\paragraph{The statement and its premises.}
An electron of mass $m$ moves in the field of a fixed point charge $Ze$. Units are $\hbar=c=m=1$, $\alpha$ is the fine-structure constant, and $\nu=Z\alpha>0$. With the Pauli matrices $\boldsymbol\sigma$ and $\mathbf p=-i\nabla$, the Dirac--Coulomb operator in $L^2(\mathbb R^3;\mathbb C^4)$ is
\begin{equation}
H=\begin{pmatrix}1-\nu/r&\boldsymbol\sigma\cdot\mathbf p\\ \boldsymbol\sigma\cdot\mathbf p&-1-\nu/r\end{pmatrix}.
\end{equation}
It is defined, and symmetric, on test functions: smooth functions whose compact support avoids the origin. It is \emph{essentially self-adjoint} if its closure is self-adjoint. An extension has \emph{finite potential energy} if
\begin{equation}
U[\psi]=\nu\int\frac{|\psi|^2}{r}\,d^3x<\infty
\end{equation}
for every $\psi$ in its domain. We prove that $H$ is essentially self-adjoint if and only if $\nu\le\sqrt3/2$, and that a self-adjoint extension of finite potential energy exists if and only if $\nu<1$, in which case it is unique.

\paragraph{On ``separate the angles''.}
The spinor harmonics $\Omega_{\kappa\mu}$ have $\kappa=\pm1,\pm2,\dots$, with $2|\kappa|$ magnetic numbers $\mu$ for each $\kappa$. Our conventions are $(\boldsymbol\sigma\cdot\mathbf L+1)\Omega_{\kappa\mu}=-\kappa\Omega_{\kappa\mu}$ and $\boldsymbol\sigma\cdot\hat{\mathbf r}\,\Omega_{\kappa\mu}=-\Omega_{-\kappa\mu}$. The identity $\boldsymbol\sigma\cdot\mathbf p=-i\boldsymbol\sigma\cdot\hat{\mathbf r}\,(\partial_r-\boldsymbol\sigma\cdot\mathbf L/r)$ gives
\begin{equation}
\boldsymbol\sigma\cdot\mathbf p\,\frac{P}{r}\Omega_{\kappa\mu}=\frac ir\Bigl(P'+\frac\kappa rP\Bigr)\Omega_{-\kappa\mu}.
\end{equation}
On $\psi=r^{-1}(P\Omega_{\kappa\mu},\,iQ\Omega_{-\kappa\mu})^T$, therefore, $H$ acts on $u=(P,Q)^T\in L^2((0,\infty),dr;\mathbb C^2)$ as
\begin{equation}\label{eq:radial}
h=t+\sigma_3,\qquad
t=\begin{pmatrix}-\nu/r&-\partial_r+\kappa/r\\ \partial_r+\kappa/r&-\nu/r\end{pmatrix}.
\end{equation}
The projections onto these channels preserve test functions and commute with $H$, so the closure of $H$ is the direct sum of the channel closures.

\paragraph{On ``drop the mass''.}
The mass term $\sigma_3$ is bounded and symmetric. Adding it changes neither the domain of the closure, nor that of the adjoint, nor those of the self-adjoint extensions. It suffices to study $t$. Its adjoint acts by the same differential expression on the maximal domain $D$, which consists of the locally absolutely continuous $u$ with $u,tu\in L^2$.

\paragraph{On ``the boundary terms''.}
For $u,v\in D$ the terms without derivatives cancel in $v^\dagger tu-(tv)^\dagger u$, and the rest is a derivative:
\begin{equation}\label{eq:green}
\langle v,tu\rangle-\langle tv,u\rangle=W(\infty)-W(0),\qquad W=\bar Q_vP_u-\bar P_vQ_u .
\end{equation}
Both limits exist because $W'$ is integrable. The function $W$ is itself integrable by the Cauchy--Schwarz inequality, so $W(\infty)=0$.

We use Weyl's alternative, which holds for systems of the form \eqref{eq:radial} with real, locally integrable coefficients. An endpoint is \emph{limit circle} if all solutions of $tu=zu$ are square integrable near it, and \emph{limit point} otherwise. The type does not depend on $z\in\mathbb C$. An endpoint is limit point if and only if $W$ vanishes there for all $u,v\in D$. The deficiency indices $n_\pm=\dim\ker(t^*\mp i)$ both equal the number of limit-circle endpoints. Thus infinity is limit point, and we may classify the origin with $z=0$.

\paragraph{On ``the solutions behave as $r^{\pm g}$''.}
Solving $tu=f$ for the derivatives gives
\begin{equation}\label{eq:system}
u'=\frac Aru+F,\qquad
A=\begin{pmatrix}-\kappa&\nu\\-\nu&\kappa\end{pmatrix},\qquad
F=\begin{pmatrix}f_2\\-f_1\end{pmatrix}.
\end{equation}
For $f=0$ the solutions are $r^Ab$, with $r^A=\exp(A\ln r)$ and a constant vector $b$. Since $A^2=(\kappa^2-\nu^2)\mathbf 1$, the eigenvalues of $A$ are $\pm g$. For $g\ne0$ two independent solutions are
\begin{equation}
r^{\pm g}w_\pm,\qquad g=\sqrt{\kappa^2-\nu^2},\qquad w_\pm=\begin{pmatrix}\nu\\\kappa\pm g\end{pmatrix}.
\end{equation}
For $g=0$ the exponential series terminates: $r^A=\mathbf 1+A\ln r$.

\paragraph{On ``the first threshold'', equality included.}
For $g>0$ the solution $r^gw_+$ is square integrable at the origin. The other is square integrable if and only if $\int_0^1r^{-2g}dr$ converges, that is, for $g<1/2$; at $g=1/2$ the integral diverges logarithmically. For imaginary $g$ all solutions are bounded, and for $g=0$ they grow at most logarithmically, so both cases are limit circle. Hence
\begin{equation}\label{eq:lp}
\text{limit point at }0\iff g\text{ real and }g\ge\tfrac12\iff\nu^2\le\kappa^2-\tfrac14 .
\end{equation}
Deficiency indices add over a direct sum, and essential self-adjointness means that both vanish. The strongest condition comes from $|\kappa|=1$:
\begin{equation}
H\text{ is essentially self-adjoint}\iff\nu\le\frac{\sqrt3}{2}.
\end{equation}
For $\sqrt3/2<\nu\le\sqrt{15}/2$ the four channels $\kappa=\pm1$, $\mu=\pm1/2$ are limit circle and the others are limit point. The indices are then $(4,4)$, and by von Neumann's theorem the self-adjoint extensions are labelled by the unitary $4\times4$ matrices.

\paragraph{On ``impose a boundary condition''.}
A boundary condition must make sense for every $u\in D$. In a limit-circle channel, variation of constants in \eqref{eq:system} gives
\begin{equation}\label{eq:expansion}
u(r)=r^Ab+\rho(r),\qquad \rho(r)=\int_0^r(r/s)^AF(s)\,ds .
\end{equation}
The Cauchy--Schwarz inequality and the substitution $s=rx$ yield
\begin{equation}
|\rho(r)|\le r^{1/2}\,\|f\|\Bigl(\int_0^1\|x^{-A}\|^2dx\Bigr)^{1/2}.
\end{equation}
The last integral is finite, because $\|x^{-A}\|$ is $O(x^{-g})$ with $0<g<1/2$, or logarithmic, or bounded. So $\rho=O(r^{1/2})$. Every $b$ occurs, since $r^Ab$ times a smooth cutoff equal to one near the origin lies in $D$.

Now let $0<g<1/2$. Write $b=b_+w_++b_-w_-$, and let $d_\pm$ be the corresponding coefficients of $v$. In $W$ the terms containing $\rho$ are $O(r^{1/2-g})$ and vanish at the origin. Terms with two equal vectors $w_\pm$ cancel, and the mixed terms carry the factor $\nu(\kappa+g)-\nu(\kappa-g)=2\nu g$. Therefore
\begin{equation}
W(0)=2\nu g\,(\bar d_+b_--\bar d_-b_+).
\end{equation}
By \eqref{eq:green}, a self-adjoint domain in this channel corresponds to a subspace of pairs $(b_+,b_-)$ that equals its own orthogonal complement under this form. Such a subspace is a line on which $\bar b_+b_-$ is real:
\begin{equation}
b_+\sin\theta+b_-\cos\theta=0,\qquad 0\le\theta<\pi .
\end{equation}

\paragraph{On ``discard the more singular solution''.}
In one channel $U=\nu\int_0^\infty|u|^2r^{-1}dr$, and the part from $r>1$ is at most $\nu\|u\|^2$. For $0<g<1/2$ and $b_-\ne0$, the integrand grows as $r^{-2g-1}$ at the origin and $U$ diverges. For $b_-=0$ it is $O(r^{2g-1})$ and $U$ is finite. Finite potential energy thus selects $\theta=0$, a choice that square integrability does not make.

For $g\ge1/2$ no condition is needed. Expand $u=a_+w_++a_-w_-$ and $F=F_+w_++F_-w_-$. Then $a_\pm'=\pm ga_\pm/r+F_\pm$, so for $r<1$
\begin{equation}
\begin{aligned}
a_-(r)&=b_-r^{-g}+\int_0^r(s/r)^gF_-(s)\,ds,\\
a_+(r)&=a_+(1)\,r^g-\int_r^1(r/s)^gF_+(s)\,ds .
\end{aligned}
\end{equation}
The first integral is $O(r^{1/2})$, so $u\in L^2$ forces $b_-=0$. The second is $O(\sqrt{r|\ln r|})$, by the Cauchy--Schwarz inequality and $(r/s)^{2g}\le r/s$. Hence $|u|^2/r=O(|\ln r|)$, and $U$ is finite.

\paragraph{On ``sum over the channels''.}
Infinitely many finite contributions need a common bound. For a scalar test function $P$, integration by parts and Hardy's inequality $\|P'\|\ge\frac12\|P/r\|$ give
\begin{equation}
\|P'+\kappa P/r\|^2=\|P'\|^2+\kappa(\kappa+1)\|P/r\|^2\ge(\kappa+\tfrac12)^2\|P/r\|^2 .
\end{equation}
The same holds for $Q$ with $-\kappa$ in place of $\kappa$. Including the Coulomb term by the triangle inequality,
\begin{equation}\label{eq:hardy}
\|tu\|\ge\bigl(|\kappa|-\tfrac12-\nu\bigr)\|u/r\| .
\end{equation}
For $\nu<1$ and $|\kappa|\ge2$ the bracket exceeds $1/2$. The bound passes to the closure, whose domain is $D$ because these channels are limit point. Thus $U\le\nu\|u\|\,\|u/r\|\le2\nu\|u\|\,\|tu\|$, which is summable over the channels by the Cauchy--Schwarz inequality.

For $\nu<1$ define $H_D$ as the direct sum that takes $\theta=0$ in each limit-circle channel and the closure in all others. It is self-adjoint and has finite potential energy. Any other self-adjoint extension of finite potential energy, even one that couples channels, has $b_-=0$ in each limit-circle channel and is therefore a restriction of $H_D$. A self-adjoint operator has no proper symmetric extension, so the two coincide. This is the \emph{distinguished extension}.

\paragraph{On ``the second threshold''.}
For $\nu\ge1$ the exponent $g$ of a channel with $\kappa=-1$ is zero or imaginary. Then $|r^Ab|$ stays bounded away from zero as $r\to0$ for each $b\ne0$, and $U$ diverges by \eqref{eq:expansion}. A self-adjoint extension of finite potential energy would need $b=0$ in that channel throughout its domain. Then $u=O(r^{1/2})$, while every $v\in D$ is $O(|\ln r|)$, so $W(0)=0$. Every such $v$ would belong to the domain of the extension's adjoint, which is the extension's own domain. This includes functions with $b\ne0$, a contradiction. Hence
\begin{equation}
\text{a self-adjoint extension of finite potential energy exists}\iff\nu<1 .
\end{equation}

\paragraph{On ``in two dimensions the critical coupling is $1/2$''.}
Take $\sigma_1p_x+\sigma_2p_y+\sigma_3-\nu/r$ on test functions in $L^2(\mathbb R^2;\mathbb C^2)$, with $U$ integrated over the plane, and put
\begin{equation}
\psi=\frac1{\sqrt{2\pi r}}\begin{pmatrix}P\,e^{i(j-1/2)\varphi}\\-iQ\,e^{i(j+1/2)\varphi}\end{pmatrix},\qquad j=\pm\tfrac12,\pm\tfrac32,\dots
\end{equation}
With $p_x\pm ip_y=-ie^{\pm i\varphi}(\partial_r\pm ir^{-1}\partial_\varphi)$ one recovers \eqref{eq:radial} with $\kappa=-j$. For $|j|=1/2$, condition \eqref{eq:lp} fails at every $\nu>0$: the planar operator is not essentially self-adjoint at any positive coupling.

For $\nu<1/2$ these two channels have $0<g=\sqrt{1/4-\nu^2}<1/2$. All others are limit point, with a bracket in \eqref{eq:hardy} above $1/2$, so the distinguished extension exists and is unique. For $\nu\ge1/2$ the preceding contradiction applies to $|j|=1/2$. The planar value $1/2$ is therefore the counterpart of the threshold $1$, and the counterpart of $\sqrt3/2$ is zero.

The thresholds appear as crossings of two levels when $g^2=\kappa^2-\nu^2$ is plotted against $\nu$ for the lowest channels, $|\kappa|=1$ in space and $|\kappa|=1/2$ in the plane. Essential self-adjointness is lost below $g^2=1/4$, a level that the spatial curve crosses at $\nu=\sqrt3/2$ and from which the planar curve starts at $\nu=0$. The distinguished extension survives as long as $g^2>0$, that is, for $\nu<1$ in space and $\nu<1/2$ in the plane.

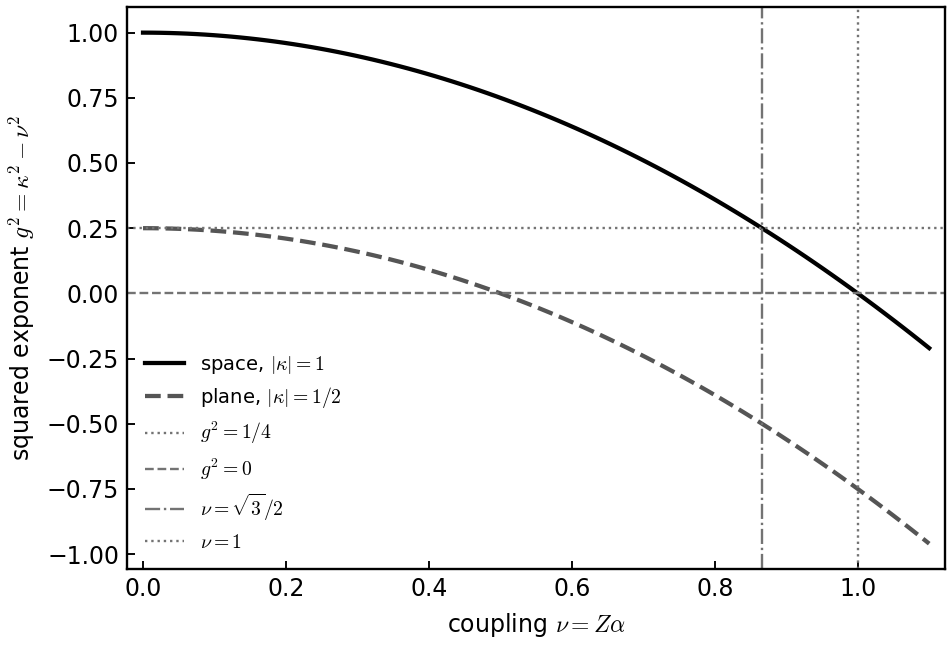

\paragraph{Illustration: Pb$^{81+}$ and Bi$^{82+}$ with point nuclei.}
In three dimensions take $\kappa=-1$, $g=\sqrt{1-\nu^2}$ and $u_0=r^ge^{-\nu r}(\nu,\,g-1)^T$, which lies in the domain of $H_D$. Since $t$ annihilates $r^gw_+$, the derivative of the exponential and the mass term give
\begin{equation}
hu_0=r^ge^{-\nu r}\begin{pmatrix}\nu(g-1)+\nu\\-\nu^2+1-g\end{pmatrix}=g\,u_0 .
\end{equation}
This bound state has binding energy $1-g$ and, once normalised,
\begin{equation}
U=\nu\,\frac{\int_0^\infty r^{2g-1}e^{-2\nu r}dr}{\int_0^\infty r^{2g}e^{-2\nu r}dr}=\frac{\nu^2}{g},
\end{equation}
which diverges as $\nu\to1$. With $1/\alpha=137.036$ and the energy unit $mc^2=511.0$ keV, the values are:

\begin{center}
\begin{tabular}{lccccc}
Ion & $Z$ & $\nu$ & $g$ & Binding energy (keV) & $U$ (keV)\\
\hline
Pb$^{81+}$ & 82 & 0.5984 & 0.8012 & 101.6 & 228.4\\
Bi$^{82+}$ & 83 & 0.6057 & 0.7957 & 104.4 & 235.6
\end{tabular}
\end{center}

Both couplings lie below $\sqrt3/2=0.8660$. The singular solution has $|u|^2\propto r^{-2g}$, with $2g=1.602$ for lead and $2g=1.591$ for bismuth, and is not square integrable at the origin. For both point-nucleus ions every channel is limit point, so the closure of $H$ is the unique self-adjoint extension and equals $H_D$.